# Reading a slot's transmission from the area under a curve

**Question.** I have a dilute gas entering a slot between two wide plates, with an open, pumped far end. The gap is $h$ and the length is $L=200h$. I want to make the slot ten times longer with the same gap, but I need at least one eighth of the present flow. Can I decide that from these four panels?

**Reply.** Yes, from panel (d), with a ruler or a good eye. What you need is the area under a curve.

Molecules fly from wall to wall and leave each wall in a random direction (cosine law). Call the distance a flight advances along the slot $s$. A "link" joins two wall points that far apart, and $n_0$ is the rate of wall hits relative to the entrance, taken here as a straight-line fall. Each link contributes its squared drop in $n_0$, weighted by how common such flights are. The sum over all links is $E$, and the transmitted fraction $W$ obeys $W\le E/h$. So the area under a curve in (d), which is $EL/h^2$, gives you a slightly high value of $WL/h$.

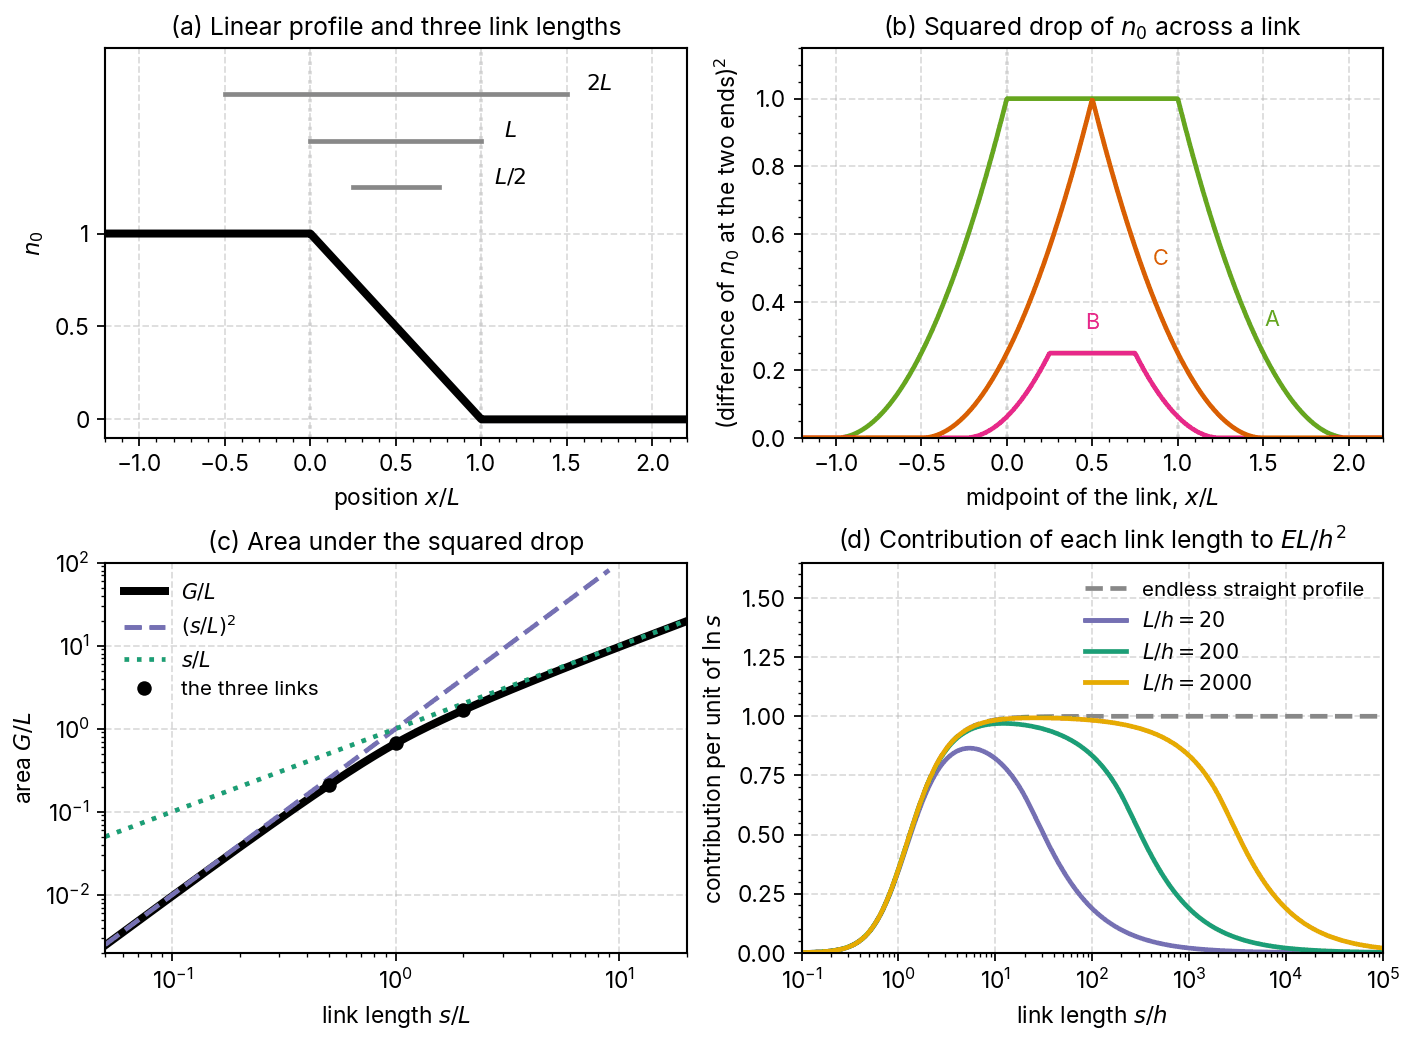

**First, the present slot.** Follow the height 0.50 across panel (d) and note where the teal curve crosses it, once rising and once falling. Divide the second $s/h$ by the first. I get a ratio of about 230.

Now replace the hump by a rectangle of height 1 between those crossings. The corners you add nearly balance the tails you cut off. The height is per unit of $\ln s$, so the width must be a natural logarithm, not a count of decades:

$$\frac{WL}{h}\approx\ln 230=5.44,\qquad W\approx\frac{5.44}{200}=0.027.$$

Solving the full balance of wall hits gives 5.42, so the shortcut is good enough here.

**Then the longer slot.** Go to the yellow curve. Its rising edge lies on the teal one, while its falling edge has moved right by the same factor as the length. The rectangle therefore gains $\ln 10=2.30$:

$$\frac{WL}{h}\approx 5.44+2.30=7.74,\qquad W\approx\frac{7.74}{2000}=0.0039.$$

At the same entrance pressure, the flow falls to $7.74/(10\times5.44)=0.14$ of its present value, or about one seventh. **Your longer slot passes.** A plain $1/L$ law would have given one tenth and made you reject it.

**Why does the falling edge follow $L$?** This is the step that often appears in a derivation as "cut the integral near $L$". Panels (a) and (b) show what does the cutting.

Match the three bars in (a) to curves A, B and C. Lengthening a short link raises the roof of its curve, because its ends sit at more different values of $n_0$. Once the link spans the whole slope, the roof can't rise any more. Only its width can still grow.

Panel (c) collects the areas $G$ under such curves. Watch the black line leave one guide line and join the other: $G$ grows as $s^2$ for short links, but only as $s$ for long ones. Meanwhile, for $s\gg h$, the number of flights per unit of $\ln s$ falls as $1/s^2$. Multiply the two:

- $h\ll s\ll L$: $s^2\times 1/s^2$ is constant, which is the plateau in (d).
- $s\gg L$: $s\times 1/s^2=1/s$, which is the falling side.

So the cut is a gradual loss, set by the fact that $n_0$ has only one full drop to offer. Each tenfold increase in $L$ opens another decade of plateau, and that is where the logarithm in $W\approx(h/L)\ln(L/h)$ comes from.

**One check before you build it.** The extra plateau consists of flights up to about the new length. Both the mean free path in the gas and the width of the plates must therefore be large compared with $2000h$. If they were only just large enough for the old slot, the added area won't be there in full, and one seventh is too hopeful. Wider plates cure a lack of width. Lower pressure lengthens the free path, but it cuts the entering flow in proportion, and your margin over one eighth allows a cut of only about 12 %.